# Ozawa's realisation theorem and a wrong extension to a correlated probe

A probe that starts in a fixed state, independent of the system, defines an instrument on all system states. The attempt in Section 2 drops this independence and is **wrong**: it ends in a negative probability.

## 1. The theorem and the model

All Hilbert spaces are finite-dimensional, the outcomes are finite in number, and tensor products are ordered system ⊗ probe. The partial traces over system and probe are $\mathrm{Tr}_S$ and $\mathrm{Tr}_P$.

A linear map is *completely positive* (CP) if it preserves positivity when extended by the identity map on any further system. By Kraus's theorem, this is equivalent to having the form $X\mapsto\sum_m K_mXK_m^\dagger$. A *CP instrument* is a family of CP maps $\mathcal I_k$ with $\sum_k\mathrm{Tr}\,\mathcal I_k(\rho)=\mathrm{Tr}\,\rho$. The trace of $\mathcal I_k(\rho)$ is the probability of outcome $k$, and the operator itself is the unnormalised state left behind.

**Ozawa's theorem.** Let $\sigma$ be a probe state, $U$ a unitary coupling, and $P_k$ orthogonal meter projectors that sum to the probe identity. Then

$$\mathcal I_k(\rho)=\mathrm{Tr}_P\big[(\mathbb 1\otimes P_k)\,U(\rho\otimes\sigma)U^\dagger\big]\tag{1}$$

is a CP instrument. Conversely, every CP instrument has this form with a pure $\sigma$.

**The model.** The system is a $^{27}\mathrm{Al}^+$ clock ion, represented by two states $|g\rangle,|e\rangle$ with projectors $\Pi_g,\Pi_e$. The probe is a $^{25}\mathrm{Mg}^+$ logic ion, represented by two states $|0\rangle,|1\rangle$ and read with $P_k=|k\rangle\langle k|$. The quantum-logic transfer is described by the assumed coupling

$$U=\Pi_g\otimes R+\Pi_e\otimes\mathbb 1,\qquad R=\begin{pmatrix}\sqrt{1-f}&-\sqrt f\\ \sqrt f&\sqrt{1-f}\end{pmatrix}.$$

It flips the probe with probability $f$ if the clock ion is in $g$ and leaves it alone if the ion is in $e$. We assume $f$ = 0.95.

Suppose that an incomplete reset after an earlier readout has left the pair in the state

$$\omega=p\,\Pi_g\otimes\sigma_g+(1-p)\,\Pi_e\otimes\sigma_e,$$

where $\sigma_g=(1-a)P_0+aP_1$ and $\sigma_e=(1-b)P_0+bP_1$. The assumed values are $p$ = 0.2, $a$ = 0.25 and $b$ = 0.01. All numbers below belong to this model.

The problem is to find the probability of outcome 1 when the clock ion is next prepared in $|e\rangle$.

## 2. The wrong attempt

**Line A.** The marginals of $\omega$ are $\rho_0=p\Pi_g+(1-p)\Pi_e$ and $\sigma=(1-s)P_0+sP_1$, with $s=pa+(1-p)b$. Subtracting their product gives

$$\omega=\rho_0\otimes\sigma+\chi,\qquad \chi=c\,(\Pi_g-\Pi_e)\otimes(P_1-P_0),$$

where $c=p(1-p)(a-b)$. Here $s$ = 0.0580 and $c$ = 0.0384. Both partial traces of $\chi$ vanish.

**Line B.** Since $\chi$ affects neither marginal, the attempt treats it as a fixed feature of the apparatus. It takes every clock-ion state $\rho$ to enter the readout in the joint state

$$\Lambda(\rho)=\rho\otimes\sigma+(\mathrm{Tr}\,\rho)\,\chi .$$

**Line C.** The maps

$$\mathcal J_k(\rho)=\mathrm{Tr}_P\big[(\mathbb 1\otimes P_k)\,U\Lambda(\rho)U^\dagger\big]$$

are linear, and their traces sum to $\mathrm{Tr}\,\rho$. Unitary evolution, projection and partial trace are CP operations, so the attempt declares $\mathcal J_k$ an instrument.

> **Predict.** Write $x=\langle g|\rho|g\rangle$. How does the contribution of $\chi$ to the probability of outcome 1 depend on $x$?

**Line D.** It is a constant. For the product term, the probe ends in $|1\rangle$ with probability $(1-s)f+s(1-f)$ if the ion is in $g$, and with probability $s$ if the ion is in $e$. Coherences of $\rho$ drop out of the trace because $U$ is block diagonal in $g,e$. The correlation term is

$$\mathrm{Tr}_P\big[(\mathbb 1\otimes P_1)\,U\chi U^\dagger\big]=c\,\big[(1-2f)\Pi_g-\Pi_e\big],\tag{2}$$

with trace $-2cf$. Adding the two terms gives

$$q(x)=\mathrm{Tr}\,\mathcal J_1(\rho)=s+f(1-2s)\,x-2cf.\tag{3}$$

The **wrong answer** for an ion in $|e\rangle$ is therefore $q(0)=s-2cf$.

## 3. The symptom

> **Predict.** Which check exposes the mistake: normalisation, agreement with the original state $\omega$, or positivity?

Normalisation passes, because $\mathrm{Tr}\,\chi=0$. Agreement with $\omega$ passes too, because $\Lambda(\rho_0)=\omega$. Positivity fails: with $2cf$ = 0.0730, the supposed probability is

**$q(0)$ = −0.0150, which is negative.**

For parameters that make $q(0)$ positive, the output states still expose the mistake. Take the input $\Pi_g$. The product term stays in the $g$ block, so by (2)

$$\langle e|\mathcal J_1(\Pi_g)|e\rangle=-c,\qquad \langle e|\mathcal J_0(\Pi_g)|e\rangle=+c.$$

The second value follows because the two must sum to the initial $e$ population, zero, which $U$ conserves. For any $c\neq0$ and any $f$, one of these populations is negative. The family $\mathcal J_k$ thus fails positivity, and with it complete positivity.

## 4. The faulty line

> **Predict.** Which of Lines A to D is the first false one?

It is **Line B**. Line A is an identity for one state. Line C inherits the fault, since CP operations guarantee a positive output when their input is positive, and $\Lambda(\rho)$ need not be positive.

For $\rho=x\Pi_g+(1-x)\Pi_e$, the operator $\Lambda(\rho)$ is diagonal:

| Basis state | Eigenvalue of $\Lambda(\rho)$ |
|---|---|
| $g,0$ | $x(1-s)-c$ |
| $g,1$ | $xs+c$ |
| $e,0$ | $(1-x)(1-s)+c$ |
| $e,1$ | $(1-x)s-c$ |

For $c>0$, all four are non-negative precisely when

$$\frac{c}{1-s}\le x\le1-\frac cs .$$

In the model this window runs from 0.0408 to 0.338. It contains $x=p$ but excludes $x=0$, where $\Lambda(\Pi_e)$ has the eigenvalue $-c$. The attempt applied the readout to an operator that is not a state.

> **Predict.** Could a better linear rule keep the correlations and still assign a valid joint state to every $\rho$?

No such rule exists. Let $\Lambda'$ be linear and send every state $\rho$ to a joint state with system marginal $\rho$.

A joint state with pure marginal $|u\rangle\langle u|$ gives zero weight to the projector $(\mathbb 1-|u\rangle\langle u|)\otimes\mathbb 1$. Being positive, it is supported on the range of $|u\rangle\langle u|\otimes\mathbb 1$, so it has the form $|u\rangle\langle u|\otimes\tau_u$ for some probe state $\tau_u$.

Take orthonormal $|u\rangle,|v\rangle$ and, for $0<t<\pi/2$, the rotated pair

$$|w\rangle=\cos t\,|u\rangle+\sin t\,|v\rangle,\qquad |z\rangle=-\sin t\,|u\rangle+\cos t\,|v\rangle .$$

The projectors of each pair have the same sum, so linearity requires

$$|u\rangle\langle u|\otimes\tau_u+|v\rangle\langle v|\otimes\tau_v=|w\rangle\langle w|\otimes\tau_w+|z\rangle\langle z|\otimes\tau_z .$$

The $uv$ matrix element gives $0=\sin t\cos t\,(\tau_w-\tau_z)$, hence $\tau_w=\tau_z$. The diagonal elements then give $\tau_u=\tau_v=\tau_w$. Up to phases, any two distinct pure states can be written as $u,w$ or as $u,v$, so all pure states share one probe state $\tau$.

By linearity, $\Lambda'(\rho)=\rho\otimes\tau$ for every $\rho$. Such a rule cannot produce $\omega$ when $c\neq0$.

## 5. The mended derivation

### From a probe to an instrument

Replace Line B by the premise that the joint input is $\rho\otimes\sigma$, with the same $\sigma$ for every $\rho$. For a general probe, write $\sigma=\sum_j\lambda_j|j\rangle\langle j|$ and $P_k=\sum_m|k,m\rangle\langle k,m|$, using orthonormal bases.

> **Predict.** Which operators put (1) into Kraus form?

They are the partial matrix elements of $U$, taken over the probe and weighted by $\sqrt{\lambda_j}$:

$$K_{kmj}=\sqrt{\lambda_j}\,\langle k,m|U|j\rangle,\qquad \mathcal I_k(\rho)=\sum_{m,j}K_{kmj}\,\rho\,K_{kmj}^\dagger .$$

The weights are real because $\lambda_j\ge0$, and Kraus's theorem makes each $\mathcal I_k$ CP. Completeness of the meter basis gives

$$\sum_{k,m,j}K_{kmj}^\dagger K_{kmj}=\sum_j\lambda_j\langle j|U^\dagger U|j\rangle=\mathbb 1 .$$

The probabilities therefore sum to one, and (1) is a CP instrument.

### From an instrument to a pure probe

Let a CP instrument on a system of dimension $d$ be given. Kraus's theorem and normalisation give $\mathcal I_k(\rho)=\sum_mK_{km}\rho K_{km}^\dagger$ with $\sum_{k,m}K_{km}^\dagger K_{km}=\mathbb 1$.

> **Predict.** What must the probe record so that a projective meter reproduces these maps?

It suffices to record the pair $(k,m)$. Choose a probe with one orthonormal basis vector $|k,m\rangle$ for each of the $n$ Kraus operators, and define

$$V|\psi\rangle=\sum_{k,m}K_{km}|\psi\rangle\otimes|k,m\rangle .$$

Normalisation gives $V^\dagger V=\mathbb 1$. Fix a unit probe vector $|\phi\rangle$ and set $U(|\psi\rangle\otimes|\phi\rangle)=V|\psi\rangle$. This maps one $d$-dimensional subspace isometrically onto another. Both orthogonal complements have dimension $d(n-1)$, so mapping an orthonormal basis of one onto an orthonormal basis of the other completes $U$ to a unitary.

With $\sigma=|\phi\rangle\langle\phi|$ and $P_k=\sum_m|k,m\rangle\langle k,m|$, the right side of (1) becomes

$$\mathrm{Tr}_P\big[(\mathbb 1\otimes P_k)V\rho V^\dagger\big]=\sum_mK_{km}\rho K_{km}^\dagger=\mathcal I_k(\rho).$$

This proves the converse.

### Back to the two ions

For the product input with $\sigma=(1-s)P_0+sP_1$, label the Kraus operators by the outcome $k$ and the initial probe state $j$. In the basis $g,e$ they are

$$K_{00}=\sqrt{1-s}\;\mathrm{diag}(\sqrt{1-f},\,1),\qquad K_{01}=\sqrt s\;\mathrm{diag}(-\sqrt f,\,0),$$

$$K_{10}=\sqrt{1-s}\;\mathrm{diag}(\sqrt f,\,0),\qquad K_{11}=\sqrt s\;\mathrm{diag}(\sqrt{1-f},\,1).$$

The converse construction realises this same instrument with a pure four-level probe. Outcome 1 has probability

$$\Pr(1)=s+f(1-2s)\,x.\tag{4}$$

### If the pair starts in the correlated state

The preparation must now be specified. Let it be a CP, trace-non-increasing map $\mathcal A$ on the clock ion alone, with non-zero success probability $\mathrm{Tr}\,\mathcal A(\rho_0)$. The readout then receives the valid state

$$\omega_{\mathcal A}=\frac{p\,\mathcal A(\Pi_g)\otimes\sigma_g+(1-p)\,\mathcal A(\Pi_e)\otimes\sigma_e}{\mathrm{Tr}\,\mathcal A(\rho_0)} .$$

> **Predict.** Do all preparations that leave the ion in $|e\rangle$ give the same probability of outcome 1?

They do not, as three choices show:

- **Select $e$.** The map $\mathcal A(X)=\Pi_eX\Pi_e$ gives $\Pi_e\otimes\sigma_e$, so $\Pr(1)=b$.
- **Overwrite with $e$.** The map $\mathcal A(X)=(\mathrm{Tr}\,X)\,\Pi_e$ gives $\Pi_e\otimes\sigma$, so $\Pr(1)=s$.
- **Select $g$ and transfer it to $e$.** The map $\mathcal A(X)=\langle g|X|g\rangle\,\Pi_e$ gives $\Pi_e\otimes\sigma_g$, so $\Pr(1)=a$.

One ion state yields three probabilities, so no function of $\rho$ alone describes all three preparations. For any preparation ending in $\Pi_e$, the positive operators $\mathcal A(\Pi_g)$ and $\mathcal A(\Pi_e)$ are both multiples of $\Pi_e$. The probability is then a weighted mean of $b$ and $a$, and lies between them.

The three preparations of $|e\rangle$ are compared with the wrong answer $q(0)=s-2cf$ in the figure, where $a$ varies at fixed $p$ = 0.2, $b$ = 0.01 and $f$ = 0.95. All four lines meet at $a=b$, where the pair is uncorrelated, and the three correct probabilities fan out as the correlation grows. The wrong answer falls below all of them and turns negative beyond $a$ = 0.106.

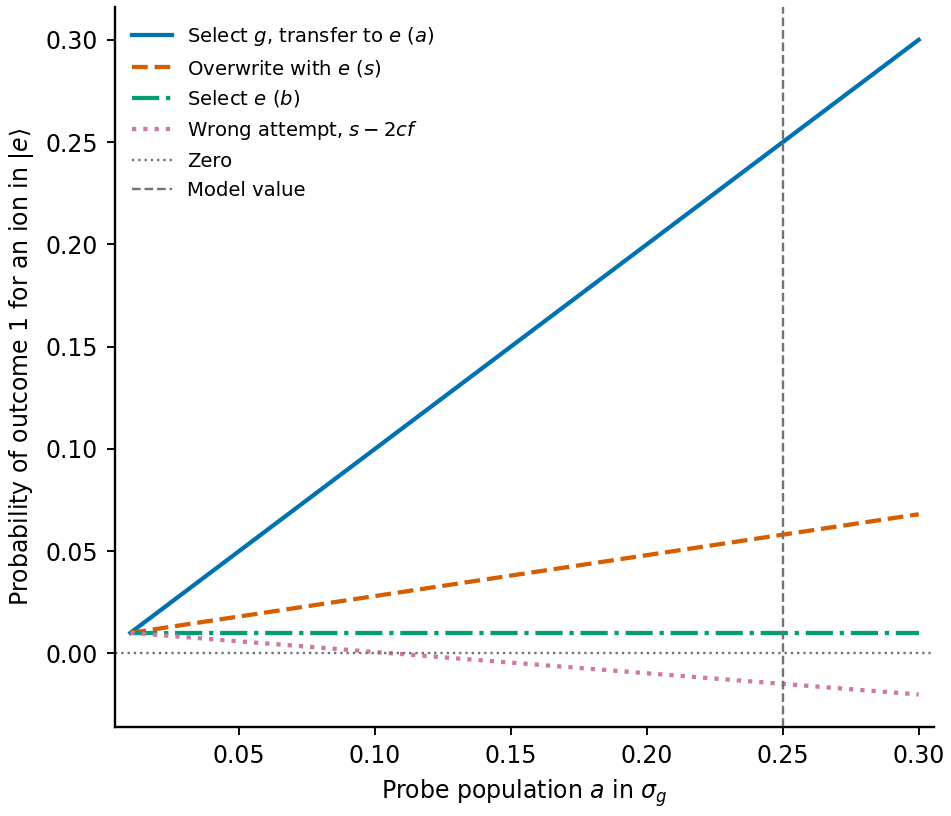

## 6. The size of the error

The attempt predicts −0.0150 for each preparation of $|e\rangle$.

| Preparation | Correct $\Pr(1)$ | Wrong minus correct |
|---|---|---|
| Select $e$ | 0.01 | −0.0250 |
| Overwrite with $e$ | 0.0580 | −0.0730 |
| Select $g$, transfer to $e$ | 0.25 | −0.265 |

Overwriting with an arbitrary $\rho$ produces $\rho\otimes\sigma$, so (4) applies, and (3) is too low by $2cf$ at every $x$.

> **Predict.** If data that obey (4) are inverted with (3), is the inferred $g$ population $\hat x$ too high or too low?

It is too high in this model. Setting $q(\hat x)=\Pr(1)$, with $f\neq0$ and $s\neq1/2$, gives

$$\hat x-x=\frac{2c}{1-2s}.$$

The bias is 0.0869 in absolute population. It is independent of $f$, so a better transfer pulse does not remove it.

For $N$ independent runs, binomial statistics give $\hat x$ the standard deviation $\sqrt{\Pr(1)[1-\Pr(1)]/N}\,/\,[f(1-2s)]$. The bias exceeds this when

$$N>\frac{\Pr(1)\,[1-\Pr(1)]}{(2cf)^2}.$$

At $x=1/2$, where $\Pr(1)$ = 0.478, the threshold is about 47 runs.

> **Predict.** Which operation on the logic ion restores a single instrument for every preparation?

A complete reset does. The probe channel $X\mapsto(\mathrm{Tr}\,X)\,P_0$ sends any joint state $\Omega$ to $(\mathrm{Tr}_P\,\Omega)\otimes P_0$. Applied just before the coupling, it establishes the product premise of (1) with a pure probe. Equation (4) then holds with $s=0$, so $\Pr(1)=fx$, and a clock ion in $|e\rangle$ gives outcome 1 with probability zero, however it was prepared.